\section*{Switching condition of a cross-coupled cascode voltage-switch gate}

\subsection*{Circuit and premises}

I consider a gate with two output nodes, $X$ and $Y$, between ground and a supply $V_{DD}$. Two identical PMOS transistors form the latch. The first, $P_1$, has its source at the supply, its drain at $X$ and its gate at $Y$. The second, $P_2$, has its source at the supply, its drain at $Y$ and its gate at $X$. Each output node is joined to ground by a network of NMOS transistors. The two networks are complementary: for any set of logic inputs one of them conducts and the other does not. A logic input stands at $V_I$ when high and at ground when low, and each input is supplied together with its complement. All node voltages are measured from ground.

I work from five premises.

\begin{enumerate}
\item Every transistor obeys the square law, with gain factor $k=k'W/L$, where $W/L$ is the ratio of channel width to length and $k'$ is the product of mobility and gate capacitance per area. My convention is that the saturation current is $k/2$ times the square of the overdrive. The thresholds $V_{Tn}>0$ and $V_{Tp}<0$ are constants. The model has no body effect, no channel-length modulation, no current below threshold and no gate current.
\item Each output node has a constant capacitance $C$ to ground. There is no other capacitance, either between the outputs or at the inner nodes of the NMOS networks.
\item Before $t=0$ the gate rests at $V_X=V_{DD}$, $V_Y=0$. At $t=0$ the inputs change in a step and then stay fixed. After the step the network under $Y$ is off, and the network under $X$ conducts through a single series chain of transistors whose gates are all at $V_I$.
\item The voltages satisfy $V_{DD}>2|V_{Tp}|$ and $V_I>V_{Tn}$.
\item The input overdrive satisfies $V_I-V_{Tn}\le V_{DD}-|V_{Tp}|$.
\end{enumerate}

I say that the gate \emph{flips} if $V_X\to0$ and $V_Y\to V_{DD}$ as $t\to\infty$. The opposite transition follows by exchanging the names of the two sides. I abbreviate
\begin{equation}
p=|V_{Tp}|,\qquad a=V_I-V_{Tn},\qquad b=V_{DD}-p .
\label{eq:abbr}
\end{equation}
Here $a$ is the overdrive of a driven NMOS with grounded source, and $b$ is the overdrive of a latch PMOS with grounded gate. In these symbols premise 4 reads $b>p$ and $a>0$, and premise 5 reads $a\le b$.

\subsection*{The device law as one function}

For an NMOS I write $g=V_{GS}-V_{Tn}$ for the overdrive and $d=V_{DS}\ge0$ for the voltage across the channel. For a PMOS I write $g=V_{SG}-p$ and $d=V_{SD}\ge0$. In both cases the magnitude of the channel current is $kf(g,d)$, where
\begin{equation}
f(g,d)=
\begin{cases}
0, & g\le0\quad\text{(cut-off)},\\
gd-\tfrac12d^2, & 0\le d<g\quad\text{(triode)},\\
\tfrac12g^2, & 0<g\le d\quad\text{(saturation)}.
\end{cases}
\label{eq:law}
\end{equation}
Since $gd-\tfrac12d^2=\tfrac12\left(g^2-(g-d)^2\right)$, the three cases merge into one expression with the notation $[x]_+=\max(x,0)$:
\begin{equation}
f(g,d)=\tfrac12\left([g]_+^2-[g-d]_+^2\right).
\label{eq:f}
\end{equation}
The derivative of $\tfrac12[x]_+^2$ is $[x]_+$, which is continuous. Hence $f$ is continuously differentiable, and for $d\ge0$
\begin{equation}
\frac{\partial f}{\partial g}=[g]_+-[g-d]_+\ge0,\qquad
\frac{\partial f}{\partial d}=[g-d]_+\ge0 .
\label{eq:fder}
\end{equation}
Two further properties can be read from \eqref{eq:law}. The current is positive if and only if both $g$ and $d$ are positive, and it does not exceed its saturation value, so that $f(g,d)\le\tfrac12[g]_+^2$.

\subsection*{Reducing the pull-down chain to one transistor}

Let the conducting chain contain $m$ transistors with gain factors $k_1,\dots,k_m$, numbered upward from ground. I call the drain voltage of the $j$th transistor $V_j$, with $V_0=0$ and $V_m=V_X$. By premise 2 the inner nodes store no charge, so the same current $I_n$ passes through every member of the chain. The $j$th transistor has $g=a-V_{j-1}$ and $d=V_j-V_{j-1}$, and therefore $g-d=a-V_j$. Equation \eqref{eq:f} gives
\begin{equation}
\frac{I_n}{k_j}=\tfrac12\left([a-V_{j-1}]_+^2-[a-V_j]_+^2\right).
\label{eq:member}
\end{equation}
When I add these $m$ equations, each inner voltage appears once with either sign and cancels. What remains on the right is $\tfrac12\left(a^2-[a-V_X]_+^2\right)=f(a,V_X)$, so
\begin{equation}
I_n=k_nf(a,V_X),\qquad \frac1{k_n}=\sum_{j=1}^m\frac1{k_j}.
\label{eq:chain}
\end{equation}
The chain thus acts as a single square-law NMOS of gain factor $k_n$, driven at $V_I$, both in the triode region and in saturation. From here on ``the NMOS'' means this equivalent transistor. I write $k_p$ for the gain factor of each PMOS and define the strength ratio
\begin{equation}
r=\frac{k_n}{k_p}.
\label{eq:r}
\end{equation}

\subsection*{Equations of motion}

I measure the progress of the transition by the fall of $X$ and the rise of $Y$,
\begin{equation}
u=V_{DD}-V_X,\qquad w=V_Y .
\label{eq:uw}
\end{equation}
The gate starts at $(u,w)=(0,0)$, and it flips if it tends to $(V_{DD},V_{DD})$. Transistor $P_1$ has $V_{SG}=V_{DD}-w$ and $V_{SD}=u$, so its overdrive is $b-w$. Transistor $P_2$ has $V_{SG}=u$ and $V_{SD}=V_{DD}-w$, so its overdrive is $u-p$.

Node $X$ is discharged by the NMOS and charged by $P_1$. Node $Y$ is charged by $P_2$ and has no path to ground. Kirchhoff's current law at the two nodes then gives
\begin{equation}
C\frac{du}{dt}=G(u,w)\equiv k_nf(a,V_{DD}-u)-k_pf(b-w,u),
\label{eq:du}
\end{equation}
\begin{equation}
C\frac{dw}{dt}=k_pf(u-p,V_{DD}-w).
\label{eq:dw}
\end{equation}
The function $G$ is the net current drawn out of $X$. Both right-hand sides are continuously differentiable, so by the Picard--Lindel\"of theorem the solution through a given starting point is unique.

I next check that the solution stays in the square $0\le u,w\le V_{DD}$. On the edge $u=0$ the current of $P_1$ vanishes and $du/dt>0$. On the edge $u=V_{DD}$ the NMOS current vanishes and $du/dt\le0$. On the edge $w=0$ I have $dw/dt\ge0$, and on the edge $w=V_{DD}$ I have $dw/dt=0$. The velocity points outward on none of the four edges, so the solution remains in the square and exists for all $t>0$.

Within the square, \eqref{eq:fder} fixes the signs of the partial derivatives of $G$:
\begin{equation}
G_u=-k_n[a-V_{DD}+u]_+-k_p[b-w-u]_+\le0,
\label{eq:Gu}
\end{equation}
\begin{equation}
G_w=k_p\left([b-w]_+-[b-w-u]_+\right)\ge0 .
\label{eq:Gw}
\end{equation}
The first inequality says that a fall of $X$ at fixed $V_Y$ cannot increase the net discharging current. The second says that a rise of $Y$ at fixed $V_X$ cannot decrease it.

By \eqref{eq:dw}, $w$ stays at zero for as long as $u\le p$, because $P_2$ is then cut off. I call the state $(u,w)=(p,0)$ the \emph{trip point}. It is the state at which $P_2$ is about to turn on, and in it $V_X=V_{DD}-p=b$. I now show that the sign of $G(p,0)$ decides whether the gate flips.

\subsection*{A positive net current at the trip point is necessary}

Suppose that $G(p,0)\le0$. At the start $P_1$ has no voltage across it, so $G(0,0)=k_nf(a,V_{DD})>0$. By the intermediate value theorem $G(u,0)$ has a zero $u_s$ with $0<u_s\le p$. On this interval $u\le p<b$, so the second term of \eqref{eq:Gu} is strictly negative. The function $G(u,0)$ is therefore strictly decreasing there, and the zero is unique.

Consider the single equation
\begin{equation}
C\frac{du}{dt}=G(u,0),\qquad u(0)=0 .
\label{eq:scalar}
\end{equation}
Its solution rises while $u<u_s$. It cannot reach $u_s$ in a finite time, since the constant $u_s$ is itself a solution and two distinct solutions cannot meet. Being increasing and bounded, it tends to a zero of $G(u,0)$, which is $u_s$.

Along this solution $u<p$, so the right-hand side of \eqref{eq:dw} vanishes. The pair formed by this $u(t)$ and $w=0$ therefore solves both \eqref{eq:du} and \eqref{eq:dw}, and by uniqueness it is the motion of the gate. Node $X$ stalls at $V_{DD}-u_s$, node $Y$ stays at ground, and the gate does not flip. Flipping thus requires $G(p,0)>0$.

\subsection*{The same condition is sufficient}

Now suppose that $G(p,0)>0$. The voltage $w$ does not decrease, because the right-hand side of \eqref{eq:dw} is non-negative. To show that $u$ increases, I follow the net current $z(t)=G(u(t),w(t))=C\,du/dt$ along the motion. The chain rule gives
\begin{equation}
\frac{dz}{dt}=\frac{G_u}{C}\,z+G_w\frac{dw}{dt}.
\label{eq:z}
\end{equation}
I remove the first term with the integrating factor $e^{\Lambda}$, where $\Lambda(t)=-C^{-1}\int_0^tG_u\,dt'$. Using \eqref{eq:Gw} I obtain
\begin{equation}
\frac{d}{dt}\left(ze^{\Lambda}\right)=e^{\Lambda}G_w\frac{dw}{dt}\ge0 .
\label{eq:zmono}
\end{equation}
Hence $ze^{\Lambda}\ge z(0)=G(0,0)>0$, and so $z>0$ at every finite time. Both $u$ and $w$ are then monotonic and bounded, and they tend to limits $u_\infty$ and $w_\infty$. By continuity the right-hand sides of \eqref{eq:du} and \eqref{eq:dw} tend to their values at this limit point. Those values must be zero, since a variable whose rate tends to a non-zero constant cannot stay bounded. I identify the limit point in three steps.

First, if $u_\infty\le p$, then \eqref{eq:Gu} and \eqref{eq:Gw} give $G(u_\infty,w_\infty)\ge G(p,0)>0$, which contradicts the vanishing of $G$ at the limit. Therefore $u_\infty>p$.

Second, $P_2$ now has the positive overdrive $u_\infty-p$, yet its current $k_pf(u_\infty-p,V_{DD}-w_\infty)$ is zero. The voltage across it must then vanish, so $w_\infty=V_{DD}$.

Third, the overdrive of $P_1$ at the limit is $b-V_{DD}=-p$, so $P_1$ is cut off. The equation $G=0$ reduces to $k_nf(a,V_{DD}-u_\infty)=0$, and with $a>0$ this forces $u_\infty=V_{DD}$.

The gate therefore flips. Writing out $G(p,0)$ from \eqref{eq:du} and combining the two directions of the argument, I have shown that the gate flips if and only if
\begin{equation}
k_nf(a,b)>k_pf(b,p).
\label{eq:general}
\end{equation}
The proof used premises 1 to 4 and did not use premise 5. The capacitance $C$ does not appear in \eqref{eq:general}, so it has no influence on whether the gate flips.

\subsection*{The switching condition}

It remains to find the operating region of each transistor at the trip point. Transistor $P_1$ has overdrive $b$ and channel voltage $p$. Since $p<b$ by premise 4, it is in the triode region, and it supplies the current
\begin{equation}
I_{\mathrm{trip}}=k_pf(b,p)=k_p\left(bp-\tfrac12p^2\right).
\label{eq:Itrip}
\end{equation}
The NMOS has overdrive $a$ and channel voltage $b$. Since $a\le b$ by premise 5, it is saturated, and it draws
\begin{equation}
I_{\mathrm{sat}}=k_nf(a,b)=\tfrac12k_na^2 .
\label{eq:Isat}
\end{equation}
Condition \eqref{eq:general} is $I_{\mathrm{sat}}>I_{\mathrm{trip}}$. I divide it by $\tfrac12k_pa^2$ and find $r>(2bp-p^2)/a^2$. With the abbreviations \eqref{eq:abbr} undone, the result is
\begin{equation}
\boxed{\;\frac{k_n}{k_p}>r_c=\frac{2\left(V_{DD}-|V_{Tp}|\right)|V_{Tp}|-V_{Tp}^2}{\left(V_I-V_{Tn}\right)^2}\;}
\label{eq:result}
\end{equation}
Under premises 1 to 5 this inequality is necessary and sufficient for the gate to flip. The numerator has the equivalent forms
\begin{equation}
r_ca^2=2bp-p^2=p\,(2V_{DD}-3p)=b^2-(b-p)^2 .
\label{eq:forms}
\end{equation}

If premise 5 is dropped and $a>b$, the NMOS is in the triode region at the trip point. Then $f(a,b)=ab-\tfrac12b^2$, and \eqref{eq:general} becomes
\begin{equation}
r>\frac{2bp-p^2}{2ab-b^2}.
\label{eq:triode}
\end{equation}
The denominator equals $a^2-(a-b)^2$, which is less than $a^2$, so this threshold is higher than $r_c$. For $a>b$, therefore, \eqref{eq:result} remains necessary but is no longer sufficient. I keep premise 5 in all that follows.

\subsection*{Consequences for sizing and for the stalled state}

For a chain of $m$ equal transistors, \eqref{eq:chain} gives $k_n=k_n'(W/L)_n/m$, while $k_p=k_p'(W/L)_p$. Condition \eqref{eq:result} turns into a lower limit on the width of each NMOS,
\begin{equation}
\left(\frac WL\right)_n>m\,r_c\,\frac{k_p'}{k_n'}\left(\frac WL\right)_p ,
\label{eq:width}
\end{equation}
which is proportional to the length of the chain. For fixed sizes I can instead solve \eqref{eq:result} for the input level. Taking the positive root, since $a>0$, I get
\begin{equation}
V_I>V_{Tn}+\sqrt{\frac{p\,(2V_{DD}-3p)}{r}} .
\label{eq:VImin}
\end{equation}

For full-swing inputs, $V_I=V_{DD}$, premise 5 reduces to $V_{Tn}\ge p$. The critical ratio and its dependence on the supply are then
\begin{equation}
r_c=\frac{p\,(2V_{DD}-3p)}{(V_{DD}-V_{Tn})^2},\qquad
\frac{dr_c}{dV_{DD}}=\frac{2p\,(3p-V_{Tn}-V_{DD})}{(V_{DD}-V_{Tn})^3}.
\label{eq:full}
\end{equation}
Because $V_{Tn}\ge p$ and $V_{DD}>2p$, the derivative is negative. A full-swing gate that satisfies the premises and flips at one supply voltage therefore flips at any higher one.

To locate the stalled state I need the net current before the trip point. For $0\le u\le p$ the NMOS has $V_X\ge b\ge a$ and is saturated, and $P_1$ has $u<b$ and is in the triode region. Thus
\begin{equation}
G(u,0)=\tfrac12k_p\left(ra^2-2bu+u^2\right)=\tfrac12k_p\left[(b-u)^2-(b^2-ra^2)\right].
\label{eq:G0}
\end{equation}
For $r\le r_c$ the zero that lies in $(0,p]$ is $u_s=b-\sqrt{b^2-ra^2}$. The output and the power drawn from the supply then settle at
\begin{equation}
V_{X,\mathrm{stall}}=p+\sqrt{b^2-ra^2},\qquad
P_{\mathrm{stall}}=\tfrac12k_na^2\,V_{DD}.
\label{eq:stall}
\end{equation}
The power follows because the saturation current of the NMOS keeps flowing from the supply through $P_1$. At $r=r_c$, \eqref{eq:forms} gives $V_{X,\mathrm{stall}}=b$, so the stalled state coincides with the trip point.

\subsection*{How the switching time diverges at the threshold}

For $r>r_c$ I define $t_1$ as the time needed to reach the trip point, and I put $q=a\sqrt r$. Separating variables in \eqref{eq:scalar}, inserting \eqref{eq:G0} and substituting $y=b-u$ gives
\begin{equation}
t_1=\frac{2C}{k_p}\int_{b-p}^{b}\frac{dy}{y^2-(b^2-q^2)} .
\label{eq:t1int}
\end{equation}
For $q<b$ I set $s=\sqrt{b^2-q^2}$. By \eqref{eq:forms} the condition $r>r_c$ is the same as $s<b-p$, so the integrand has no pole in the interval. Its antiderivative is $(2s)^{-1}\ln[(y-s)/(y+s)]$, and
\begin{equation}
t_1=\frac{C}{k_ps}\ln\frac{(b-s)(b-p+s)}{(b+s)(b-p-s)} .
\label{eq:t1log}
\end{equation}
For $q>b$ I set $\sigma=\sqrt{q^2-b^2}$. The antiderivative is then $\sigma^{-1}\arctan(y/\sigma)$, and
\begin{equation}
t_1=\frac{2C}{k_p\sigma}\left(\arctan\frac b\sigma-\arctan\frac{b-p}{\sigma}\right).
\label{eq:t1atan}
\end{equation}
As $r$ falls to $r_c$, $s$ rises to $b-p$, and \eqref{eq:t1log} diverges logarithmically.

I next bound the time spent after the trip point, for the range $r_c<r<b^2/a^2$. In this range $p<q<b$, since $q^2>2bp-p^2>p^2$. I showed above that $G>0$ throughout the motion, and the NMOS current is at most $\tfrac12k_na^2$. Together these facts give
\begin{equation}
2f(b-w,u)<q^2 .
\label{eq:ineq}
\end{equation}
While $w<b-q$, a saturated $P_1$ would have $2f=(b-w)^2>q^2$, in conflict with \eqref{eq:ineq}. So $P_1$ is in the triode region, with $u<b-w$ and $2(b-w)u-u^2<q^2$. Solving this quadratic inequality for $u$, I obtain
\begin{equation}
u<U(w)\equiv b-w-\sqrt{(b-w)^2-q^2}.
\label{eq:U}
\end{equation}
The inverse of this function and its derivative are
\begin{equation}
w=b-\frac{U^2+q^2}{2U},\qquad \frac{dw}{dU}=\frac{q^2-U^2}{2U^2}.
\label{eq:inverse}
\end{equation}
As $w$ goes from $0$ to $b-q$, $U$ therefore rises from $U_0=b-s$, which exceeds $p$, to $q$. Over this whole stretch $V_X-V_Y=V_{DD}-u-w\ge V_{DD}-q-(b-q)=p$, so the two outputs have not yet crossed.

The current of $P_2$ is at most its saturation value. After the trip point, \eqref{eq:dw} and \eqref{eq:U} thus give $C\,dw/dt<\tfrac12k_p(U-p)^2$. The time that $w$ takes to rise from $0$ to $b-q$ is consequently longer than
\begin{equation}
\tau=\frac{2C}{k_p}\int_0^{b-q}\frac{dw}{(U(w)-p)^2}
=\frac{C}{k_p}\int_{U_0}^{q}\frac{q^2-U^2}{U^2(U-p)^2}\,dU .
\label{eq:tauint}
\end{equation}
The last integrand has the partial fractions
\begin{equation}
\frac{q^2-U^2}{U^2(U-p)^2}=\frac{q^2}{p^2U^2}+\frac{q^2-p^2}{p^2(U-p)^2}+\frac{2q^2}{p^3}\left(\frac1U-\frac1{U-p}\right).
\label{eq:partial}
\end{equation}
Integrating term by term, I find $\tau=(C/k_p)\left[H(q)-H(U_0)\right]$ with
\begin{equation}
H(U)=-\frac{q^2}{p^2U}-\frac{q^2-p^2}{p^2(U-p)}+\frac{2q^2}{p^3}\ln\frac{U}{U-p}.
\label{eq:H}
\end{equation}
The time $t_\times$ at which the outputs cross, $V_X=V_Y$, therefore obeys
\begin{equation}
t_\times>t_1+\tau .
\label{eq:cross}
\end{equation}

To take the limit $r\to r_c$, I use \eqref{eq:forms} to write
\begin{equation}
U_0-p=\frac{(b-p)^2-s^2}{b-p+s}=\frac{a^2(r-r_c)}{b-p+s}.
\label{eq:gap}
\end{equation}
In the limit, $s\to b-p$ and $q^2-p^2\to2p(b-p)$, while $H(q)$ stays finite. After multiplication by $r-r_c$, the first and third terms of $H(U_0)$ tend to zero, and the second leaves
\begin{equation}
\lim_{r\to r_c^+}(r-r_c)\,\tau=\frac{4C\,(b-p)^2}{k_p\,p\,a^2}.
\label{eq:limit}
\end{equation}
A gate just above the threshold does flip, but its crossing time grows at least as fast as $1/(r-r_c)$ when the threshold is approached.

\subsection*{Numerical illustration: a full-swing 1.8 V differential XOR gate}

I take logic inputs $A$ and $B$ with complements $\bar A$ and $\bar B$, and I build each network from two parallel branches of two equal NMOS transistors in series. The branches under $X$ are driven by $(A,B)$ and by $(\bar A,\bar B)$. Those under $Y$ are driven by $(A,\bar B)$ and by $(\bar A,B)$. For each input combination one branch has both gates high, and each of the other three contains a transistor that is cut off. Node $X$ is pulled down when $A=B$ and node $Y$ when $A\ne B$, so $X$ carries $A\oplus B$ and $Y$ its complement. The step from $(A,B)=(1,0)$ to $(1,1)$ is the transition of premise 3, with $m=2$.

The supply and the high input level are both 1.8 V. The remaining values are assumed parameters of a model gate, and the results belong to that model. I assume $V_{Tn}$ = 0.5 V, $|V_{Tp}|$ = 0.4 V, $k_n'$ = 300 $\mu$A/V$^2$, $k_p'$ = 100 $\mu$A/V$^2$, $(W/L)_p$ = 4 and $C$ = 20 fF.

These values give $a$ = 1.30 V, $b$ = 1.40 V and $k_p$ = 400 $\mu$A/V$^2$. Since $b>p$ and $0<a<b$, premises 4 and 5 hold. At the trip point $V_X$ equals 1.40 V, and by \eqref{eq:Itrip} $P_1$ supplies 192 $\mu$A. The switching condition \eqref{eq:result} reads
\begin{equation}
\frac{k_n}{k_p}>r_c=0.568.
\label{eq:number}
\end{equation}
By \eqref{eq:width}, each transistor of the chain needs $(W/L)_n$ greater than 1.51. The bound \eqref{eq:cross} applies for ratios between $r_c$ and $b^2/a^2$ = 1.16. I evaluate the gate for three assumed sizes, $(W/L)_n$ = 1, 2 and 4.

With $(W/L)_n$ = 1 the ratio is $r$ = 0.375, below $r_c$. The chain draws 127 $\mu$A, less than $I_{\mathrm{trip}}$. By \eqref{eq:stall}, $X$ stalls at 1.55 V, $P_2$ stays off, and the gate dissipates 228 $\mu$W without flipping. A single transistor of this size would have $r$ = 0.750 and would flip the latch, so the failure comes from the halving of $k_n$ in the series pair.

With $(W/L)_n$ = 2 the ratio is $r$ = 0.750, between $r_c$ and $b^2/a^2$. The chain draws 254 $\mu$A, more than $I_{\mathrm{trip}}$, and the gate flips. By \eqref{eq:VImin} it would still flip with a reduced input level, provided that level stayed above 1.63 V. Equation \eqref{eq:t1log} gives $t_1$ = 61.4 ps, and \eqref{eq:H} gives $\tau$ = 386 ps, so the outputs cross later than 448 ps. Since $\tau>t_1$, more than half of the time to the crossing passes after $P_2$ has turned on.

The time spent after the trip point dominates more and more as the threshold is approached: $t_1$ grows only logarithmically, while the lower bound $t_1+\tau$ on the crossing time approaches the $1/(r-r_c)$ law of \eqref{eq:limit}. The figure shows these times against $r-r_c$ on logarithmic axes, with the NMOS width varied at fixed $V_{DD}=V_I$ = 1.8 V, $k_p$ = 400 $\mu$A/V$^2$ and $C$ = 20 fF. The vertical line marks the present size, for which $r-r_c$ = 0.182.

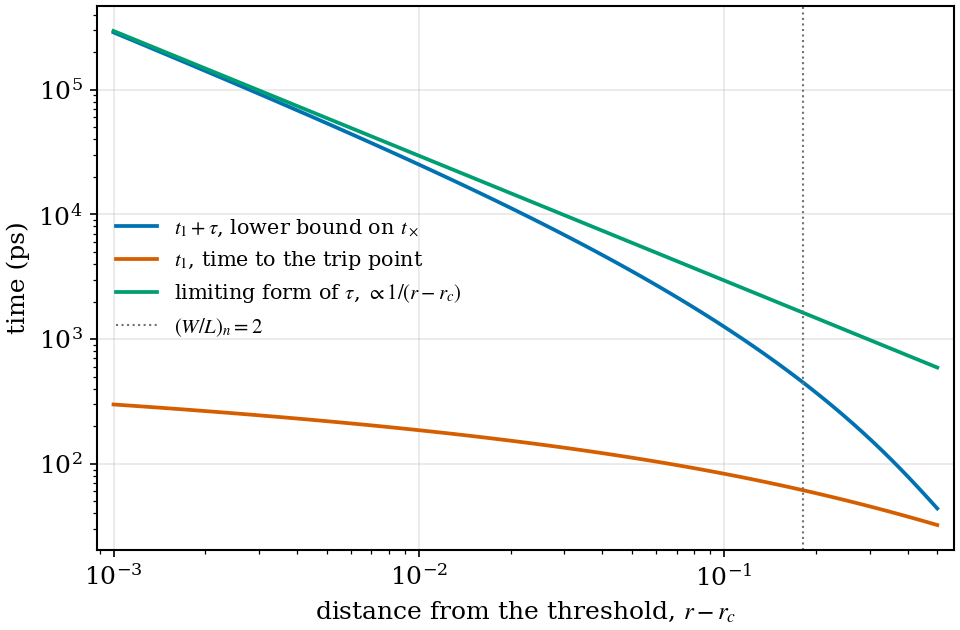

With $(W/L)_n$ = 4 the ratio is $r$ = 1.50, above $b^2/a^2$. The chain draws 507 $\mu$A and the gate flips, reaching the trip point, by \eqref{eq:t1atan}, after 20.1 ps.